# A square well inferred from its scattering length

**The data and the task.** The following values for the singlet channel of electron–hydrogen scattering are made for this exercise and rounded as data are. The errors are independent standard deviations, and $a_0$ is the Bohr radius.

| Quantity | Value |
|---|---|
| Scattering length $a$ | (5.97 ± 0.03) $a_0$ |
| Binding energy $B$ of the single s-wave bound state | (0.75 ± 0.01) eV |
| s-wave phase shift $\delta$ at wave number $k$ = 0.20 $a_0^{-1}$ | (2.10 ± 0.02) rad |

The assumed model is a nonrelativistic particle of mass $\mu=m_e$ (the atom is held fixed) in the potential $V=-V_0$ for $r<R$ and $V=0$ beyond. We seek $R$, $V_0$ and their errors. They are parameters of this model, and nothing further is claimed for the atom.

**Where the formula for $a$ comes from.** The s-wave function $u=r\psi$ obeys $-\hbar^2u''/2\mu+Vu=Eu$ with $u(0)=0$. At $E=\hbar^2k^2/2\mu$ it is proportional to $\sin(kr+\delta)$ outside and to $\sin Kr$ inside, where $K^2=K_0^2+k^2$ and $K_0=\sqrt{2\mu V_0}/\hbar$. Matching $u/u'$ at $R$ gives

$$\frac{\tan(kR+\delta)}{k}=\frac{\tan KR}{K}. \tag{1}$$

This fixes $\delta$ modulo $\pi$; we take $0\le\delta<\pi$. Our sign convention is $a=-\lim_{k\to0}\tan\delta/k$. For $\cos K_0R\ne0$ the left side of (1) then tends to $R-a$, so

$$a=Rf(x),\qquad f(x)=1-\frac{\tan x}{x},\qquad x=K_0R. \tag{2}$$

**Which cross section $4\pi a^2$ is.** The s-wave cross section $4\pi\sin^2\delta/k^2$ tends to $\sigma(0)=4\pi a^2$, here 448 $a_0^2$. It belongs to the singlet channel. In an unpolarised collision the singlet is one of four equally likely spin states and contributes $\pi a^2$. Being quadratic in $a$, the cross section does not give its sign.

**Why $a$ alone settles nothing.** As $x$ goes from $\pi/2$ to $\pi$, $f$ runs continuously from $+\infty$ to 1. Every radius $R<a$ therefore has a depth that reproduces $a$. For a barrier of height $V_0$, the interior solution at zero energy is $\sinh K_0r$, and

$$a=R\left(1-\frac{\tanh x}{x}\right).$$

Since $0<\tanh x<x$, this lies between 0 and $R$. It tends to $R$ as $V_0\to\infty$, which is the hard sphere. A hard sphere of radius 5.97 $a_0$ thus fits the first datum too, so a positive $a$ does not imply repulsion. The second datum excludes barriers: with kinetic and potential energy both non-negative, they bind nothing.

**What the poles count.** A bound state at $E=-B$ is proportional to $e^{-\gamma r}$ outside, with $\gamma=\sqrt{2\mu B}/\hbar$, and to $\sin(zr/R)$ inside. With $y=\gamma R$, the energy relation is $z^2+y^2=x^2$, and matching gives

$$y=-z\cot z,\qquad x=\frac{z}{|\sin z|}. \tag{3}$$

A positive $y$ requires $(n+\tfrac12)\pi<z<(n+1)\pi$ with integer $n\ge0$. On each such interval $x$ rises monotonically from $(n+\tfrac12)\pi$ to infinity. One new s-wave state therefore appears whenever $x$ passes $(n+\tfrac12)\pi$. These are the poles of (2), where $a$ jumps from $-\infty$ to $+\infty$. A single s-wave bound state confines us to $\pi/2<x<3\pi/2$ and $n=0$.

**Reducing two unknowns to one.** The radius cancels from the product $\gamma a=yf(x)$. Inserting (3) gives

$$\gamma a=G(z)\equiv\cos z\,\tan\!\left(\frac{z}{\sin z}\right)-z\cot z. \tag{4}$$

The data give $\gamma$ = 0.235 $a_0^{-1}$ and $\gamma a$ = 1.402. Once $z$ is known, $y=\gamma R$ and $B/V_0=y^2/x^2$ yield

$$R=-\frac{z\cot z}{\gamma},\qquad V_0=\frac{B}{\cos^2z}. \tag{5}$$

**Why two data leave two wells.** The function $G$ tends to 1 as $x\to\pi/2$, equals 2.13 at $x=\pi$, and falls to $-\infty$ as $x\to3\pi/2$. It is continuous in between, so (4) has a root on each side of $x=\pi$. A scan of 100 equally spaced values of $z$ across the allowed interval finds these two crossings and no others.

Which wells reproduce both $a$ and $B$? The plot shows $G(z)$ from just above threshold into its final descent, with a horizontal line at the value $\gamma a$ = 1.402 that the data fix. The curve rises through this line at $z$ = 1.943, the narrow well, passes a maximum, and falls steeply through it again at $z$ = 2.523, the wide well.

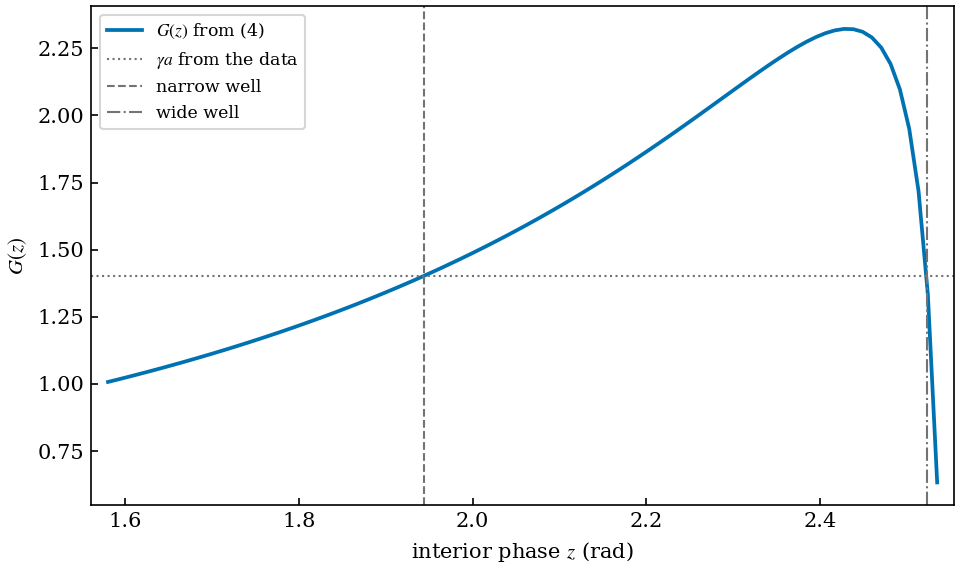

| Well | $z$ | $x$ | $R/a_0$ | $V_0$ (eV) |
|---|---|---|---|---|
| Narrow | 1.943 | 2.087 | 3.24 | 5.66 |
| Wide | 2.523 | 4.349 | 15.1 | 1.13 |

Both reproduce $a$ and $B$. To decide between them with the phase shift, we need the errors of their predictions.

**How the errors pass through.** We work to first order in the errors. Differentiating (2) gives $xf'=-f-\tan^2x$. Differentiating (3) gives $d\ln x/dz=(1+y)/z$ and $dy/dz=(y+x^2)/z$. Hence

$$\frac{d\ln f}{d\ln x}=-(1+p),\qquad \frac{d\ln y}{d\ln x}=1+q,$$

$$p=\frac{\tan^2x}{f},\qquad q=\frac{z^2}{y(1+y)}.$$

From $a=Rf$ and $\gamma=y/R$, with $d\ln\gamma=\tfrac12\,d\ln B$,

$$d\ln a=d\ln R-(1+p)\,d\ln x,\qquad \tfrac12\,d\ln B=-d\ln R+(1+q)\,d\ln x.$$

Adding the two eliminates $R$. For $q\ne p$,

$$d\ln x=\frac{d\ln a+\tfrac12\,d\ln B}{q-p}. \tag{6}$$

Substituting back and using $V_0\propto x^2/R^2$ gives

$$d\ln R=\frac{(1+q)\,d\ln a+\tfrac12(1+p)\,d\ln B}{q-p},\qquad d\ln V_0=-\frac{2q\,d\ln a+p\,d\ln B}{q-p}. \tag{7}$$

The denominator is $q-p=d\ln G/d\ln x$, so the sensitivities diverge at the maximum of $G$ between the two roots.

Let $e_a$ = 0.50 % and $e_B$ = 1.3 % be the relative errors of the data. By independence, a quantity whose change is $c_a\,d\ln a+c_B\,d\ln B$ has variance $c_a^2e_a^2+c_B^2e_B^2$. Its covariance with a second quantity, of coefficients $c_a'$ and $c_B'$, is $c_ac_a'e_a^2+c_Bc_B'e_B^2$.

**What the third datum decides.** Equation (1) predicts $\delta$ for each well. Differentiating it at fixed $k$, with $dK=\tfrac12(K_0^2/K)\,d\ln V_0$, gives

$$d\delta=\frac{kRK_0^2}{k^2+K_0^2\cos^2KR}\left[\sin^2KR\;d\ln R+\frac12\left(1-\frac{\sin KR\,\cos KR}{KR}\right)d\ln V_0\right].$$

We insert (7) before squaring, because $R$ and $V_0$ share the errors of the same two data.

| Well | Predicted $\delta$ (rad) | Distance from the datum |
|---|---|---|
| Narrow | 2.097 ± 0.006 | 0.2 |
| Wide | 2.550 ± 0.009 | 20.5 |

The distance is in units of the errors of prediction and datum added in quadrature. The wide well misses by more than ten such units and is rejected. The narrow well agrees within one.

**The answer needs its correlation.** For the narrow well $p$ = 1.69 and $q$ = 2.83. The coefficients $(c_a,c_B)$ in (7) are (3.36, 1.18) for $\ln R$ and (−4.96, −1.48) for $\ln V_0$. With the phase shift used to select the root, the result is

$R$ = (3.24 ± 0.07) $a_0$ and $V_0$ = (5.66 ± 0.18) eV.

The relative errors, 2.3 % and 3.2 %, both exceed those of $a$ and $B$. The correlation coefficient is -0.997: the data allow a wider, shallower well or a narrower, deeper one. By (6), the strength $x$ is known to 0.73 %. Treating the errors of $R$ and $V_0$ as independent would give it the larger error 2.8 %.

**Why a large $a$ hides the radius.** Near the first pole put $z=\pi/2+\varepsilon$. Then (3) gives $x=\pi/2+\varepsilon+\pi\varepsilon^2/4+O(\varepsilon^3)$ and $y=\pi\varepsilon/2+O(\varepsilon^2)$. The first term of (4) becomes $1-\pi\varepsilon/4+O(\varepsilon^2)$, so

$$\gamma a=1+\tfrac12\gamma R+O(\gamma^2R^2).$$

At the pole the two data merge into the single statement $\gamma a=1$, and the radius is carried by the excess of $\gamma a$ over 1. To leading order in $R/a$,

$$R=\frac{2(\gamma a-1)}{\gamma},\qquad \left(\frac{\partial\ln R}{\partial\ln a}\right)_B=\frac{2a}{R}.$$

At a fixed relative error of $a$, the relative error that it causes in $R$ therefore grows in proportion to $a/R$ as the bound state approaches threshold.